# Spin ice: how the [111] plateau responds to a change

## Question

A model crystal of Dy₂Ge₂O₇ carries its Dy moments on a pyrochlore lattice. In a field along [111] its magnetisation has an ice-rule plateau that ends in a jump. One thing is then changed, each time from the same starting state:

1. the lattice contracts, with the exchange held fixed;
2. the lattice contracts, and the exchange grows with it;
3. the moment shrinks;
4. the antiferromagnetic exchange doubles;
5. the field turns to [100] or [110].

In each case, which way do the plateau height and the jump field move, and how far?

## Premises and conventions

- Classical Ising moments $\mu\sigma_i\mathbf z_i$, $\sigma_i=\pm1$, at zero temperature.
- The unit vectors $\mathbf z_i$ lie along the local ⟨111⟩ axes, pointing out of "up" tetrahedra and into "down" ones. Two different sublattices have $\mathbf z_i\cdot\mathbf z_j=-1/3$.
- Nearest neighbours only, each pair counted once. $J$, $D$ and $J_{\rm eff}$ are in kelvin; $J>0$ is ferromagnetic.
- $B>0$ is the uniform field acting on the moments. "Moment" means the component along the field, per spin.

With $\mathbf S_i=\sigma_i\mathbf z_i$ and $\hat{\mathbf r}$ the unit vector joining the pair,

$$\frac{H}{k_B}=\sum_{\langle ij\rangle}\left[-J\,\mathbf S_i\cdot\mathbf S_j+D\left(\mathbf S_i\cdot\mathbf S_j-3(\mathbf S_i\cdot\hat{\mathbf r})(\mathbf S_j\cdot\hat{\mathbf r})\right)\right]-\frac{\mu}{k_B}\sum_i\mathbf B\cdot\mathbf S_i ,$$

$$D=\frac{\mu_0\mu^2}{4\pi k_B r^3},\qquad r=\frac{\sqrt2}{4}\,a ,$$

where $a$ is the cubic lattice constant.

## The result to be used

**Coupling.** In a tetrahedron, $\hat{\mathbf r}$ is parallel to $\mathbf z_i-\mathbf z_j$, whose squared length is $8/3$. Hence $(\mathbf z_i\cdot\hat{\mathbf r})(\mathbf z_j\cdot\hat{\mathbf r})=-2/3$. The dipolar bracket is $-1/3+2=5/3$, and the exchange term gives $+J/3$:

$$\frac{H}{k_B}=J_{\rm eff}\sum_{\langle ij\rangle}\sigma_i\sigma_j-\frac{\mu}{k_B}\sum_i\sigma_i\,\mathbf B\cdot\mathbf z_i,\qquad J_{\rm eff}=\frac J3+\frac{5D}3 .$$

**Energy per tetrahedron.** Each pair belongs to one tetrahedron, each spin to two. Let $Q=\sum\sigma_i$ over the four spins, and let $m\mu$ be their mean moment along the field. Then

$$e=\tfrac12k_BJ_{\rm eff}(Q^2-4)-2\mu B\,m .$$

Every tetrahedron contains one site of each sublattice. Repeating one optimal set of four $\sigma$ values therefore minimises all tetrahedra at once, so the ground state follows from the minimum of $e$.

**Field along [111].** One axis has projection 1, the other three have $-1/3$. The best state in each class is:

| $Q$ | largest $m$ | $e$ |
|---|---|---|
| 0 (two in, two out) | 1/3 | $-2k_BJ_{\rm eff}-\tfrac23\mu B$ |
| ±2 (three to one) | 1/2 | $-\mu B$ |
| ±4 (all in or all out) | 0 | $6k_BJ_{\rm eff}$ |

For $J_{\rm eff}>0$ the first row is lowest at small field. The second takes over when $\mu B/3=2k_BJ_{\rm eff}$:

$$m\mu=\frac\mu3\ \longrightarrow\ \frac\mu2\quad\text{at}\quad B_c=\frac{6k_BJ_{\rm eff}}{\mu}.$$

**Field along [100].** All projections are $\pm1/\sqrt3$, two of each sign. Aligning all four spins with the field gives $Q=0$ and a moment $\mu/\sqrt3$.

**Field along [110].** Two projections are $\pm\sqrt{2/3}$, two vanish. The first two spins align with the field and have opposite $\sigma$. The other two take opposite $\sigma$ to reach $Q=0$. The moment is $\mu/\sqrt6$.

## Starting state

Assumed model parameters: $a$ = 1.0 nm, $\mu$ = 10 $\mu_B$, $J$ = −4 K. They give

- $D$ = 1.41 K, so $5D/3$ = 2.35 K;
- $J_{\rm eff}$ = 1.02 K;
- plateau at 3.33 $\mu_B$, jump to 5.00 $\mu_B$ at $B_c$ = 0.907 T.

The coupling is a difference: the dipolar part is positive, the exchange part negative. All numbers below belong to this model.

## Change 1: contraction at fixed exchange

The lattice constant is multiplied by 0.98.

**Reasoning.** Closer moments have a larger $D$. The negative exchange term stays put, so $J_{\rm eff}$ and $B_c$ rise. The height $\mu/3$ contains no coupling and stays. The relative rise of $B_c$ exceeds that of $D$, because the whole increase falls on a difference smaller than its dipolar part.

**Calculation.** Since $D\propto a^{-3}$,

$$\frac{d\ln B_c}{d\ln a}=-\frac{5D}{J_{\rm eff}} ,$$

which is −6.94 at the start. With the full formula:

- $D$ rises by 6.25 %;
- $J_{\rm eff}$ becomes 1.16 K;
- $B_c$ becomes 1.04 T, a rise of 14.4 %.

## Change 2: the same contraction, with exchange that follows

Now let $J\propto a^{-n}$, with an assumed exponent $n$ = 10.

**Reasoning.** Two terms compete. Contraction strengthens the dipolar part, which supports the ice rule, and the antiferromagnetic exchange, which opposes it. A steep enough exchange wins, and $B_c$ falls. The height again stays at $\mu/3$ while $J_{\rm eff}>0$.

**Calculation.** For $J<0$,

$$a\frac{dJ_{\rm eff}}{da}=-5D+\frac{n|J|}{3} .$$

The sign changes at

$$n^*=\frac{15D}{|J|} ,$$

here 5.29. The assumed $n$ lies above it, so contraction lowers $J_{\rm eff}$:

- $J$ becomes −4.90 K;
- $J_{\rm eff}$ becomes 0.864 K;
- $B_c$ becomes 0.772 T, a fall of 14.9 %.

The same contraction thus moves the jump in opposite directions in changes 1 and 2. In this model, the sign of the shift tells on which side of $n^*$ the exchange exponent lies for a small contraction.

## Change 3: a smaller moment

The moment is multiplied by 0.9, with $a$ and $J$ fixed.

**Reasoning.** The denominator of $B_c$ alone would suggest a rise, since a weaker moment needs more field to gain the same energy. But $D\propto\mu^2$ falls too. Write $D=C\mu^2$ and take $J<0$:

$$B_c=k_B\left(10\,C\mu-\frac{2|J|}{\mu}\right).$$

Both terms push $B_c$ down when $\mu$ decreases: the first shrinks, and the subtracted one grows. The plateau height falls in proportion to $\mu$.

**Calculation.** The logarithmic slope is

$$\frac{d\ln B_c}{d\ln\mu}=\frac{5D+|J|}{5D-|J|} ,$$

which is 3.62 at the start. With the full formula:

- $J_{\rm eff}$ becomes 0.570 K;
- $B_c$ becomes 0.565 T, a fall of 37.7 %;
- the plateau drops to 3.00 $\mu_B$.

## Change 4: doubled antiferromagnetic exchange

$J$ goes from −4 K to −8 K, with $a$ and $\mu$ fixed.

**Reasoning.** More negative $J$ lowers $J_{\rm eff}$, which vanishes at $J=-5D$, here −7.05 K. The new exchange lies beyond this point. The ice rule is lost, and the plateau at $\mu/3$ with it. At small field the all-in or all-out state is lowest, with zero moment.

**Calculation.** The new coupling is −0.317 K. Inserting $J_{\rm eff}=-|J_{\rm eff}|$ in the table of energies gives

$$e_0=2k_B|J_{\rm eff}|-\tfrac23\mu B,\qquad e_{\pm2}=-\mu B,\qquad e_{\pm4}=-6k_B|J_{\rm eff}| .$$

Here $e_0>e_{\pm2}$ at every field, so two-in, two-out never returns. The moment jumps straight from 0 to $\mu/2$ at

$$B_c'=\frac{6k_B|J_{\rm eff}|}{\mu} ,$$

which is 0.283 T.

The effect at fixed field depends on where one looks. Below $B_c'$ the doubling takes the moment from $\mu/3$ to zero. Between $B_c'$ and the old $B_c$ it raises the moment from $\mu/3$ to $\mu/2$.

The jump field falls to zero at $|J|=5D$ and rises again beyond it, plotted here against $|J|$ for $J<0$, with $a$ = 1.0 nm and $\mu$ = 10 $\mu_B$ held fixed. Below the curve the moment is $\mu/3$ to the left of the zero and 0 to the right; above the curve it is $\mu/2$ on both sides. The vertical lines mark the exchange before and after doubling, which lie on opposite sides of the zero.

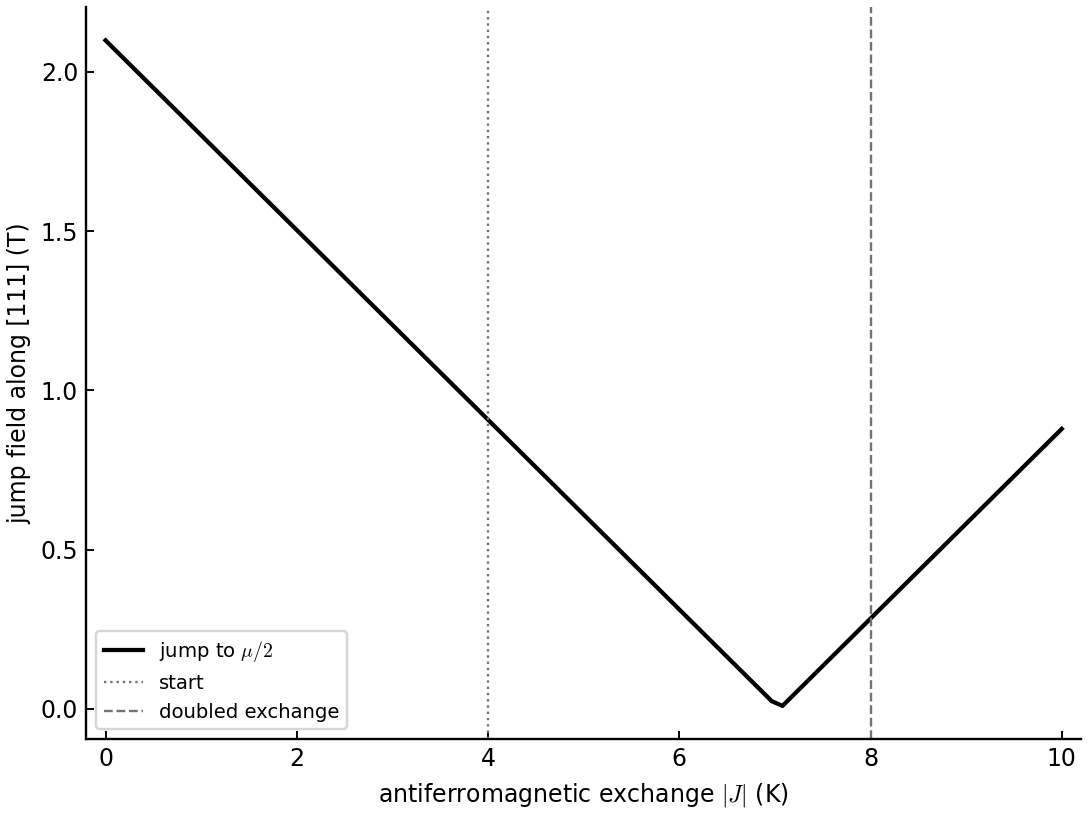

## Change 5: a turned field

All material parameters stay; the field turns from [111] to [100] or [110] at constant strength.

**Reasoning.** $J_{\rm eff}$ does not depend on the field, so only the projections change. Along both new directions the largest possible moment is compatible with $Q=0$. Field and coupling then favour the same states, and there is no jump at any $B>0$.

**Calculation.** In each row the height is a fixed multiple of $\mu$:

| field | moment per spin | value in $\mu_B$ | jump |
|---|---|---|---|
| [111], below $B_c$ | $\mu/3$ | 3.33 | at $B_c$ |
| [111], above $B_c$ | $\mu/2$ | 5.00 | none further |
| [110] | $\mu/\sqrt6$ | 4.08 | none |
| [100] | $\mu/\sqrt3$ | 5.77 | none |

Starting below $B_c$, both turns raise the moment: by the factor $\sqrt3$ for [100] and $\sqrt{3/2}$ for [110]. Starting above $B_c$, the turn to [100] still raises it, by $2/\sqrt3$, but the turn to [110] lowers it, by the factor $2/\sqrt6$.

## Summary for the [111] field

| change | $J_{\rm eff}$ (K) | jump field (T) | moment before the jump ($\mu_B$) |
|---|---|---|---|
| start | 1.02 | 0.907 | 3.33 |
| 1. contraction, $J$ fixed | 1.16 | 1.04 | 3.33 |
| 2. contraction, $J$ follows | 0.864 | 0.772 | 3.33 |
| 3. smaller $\mu$ | 0.570 | 0.565 | 3.00 |
| 4. doubled exchange | −0.317 | 0.283 | 0 |

Couplings set the jump field. They affect the height before the jump through the sign of $J_{\rm eff}$ alone: $\mu/3$ if it is positive, zero if it is negative.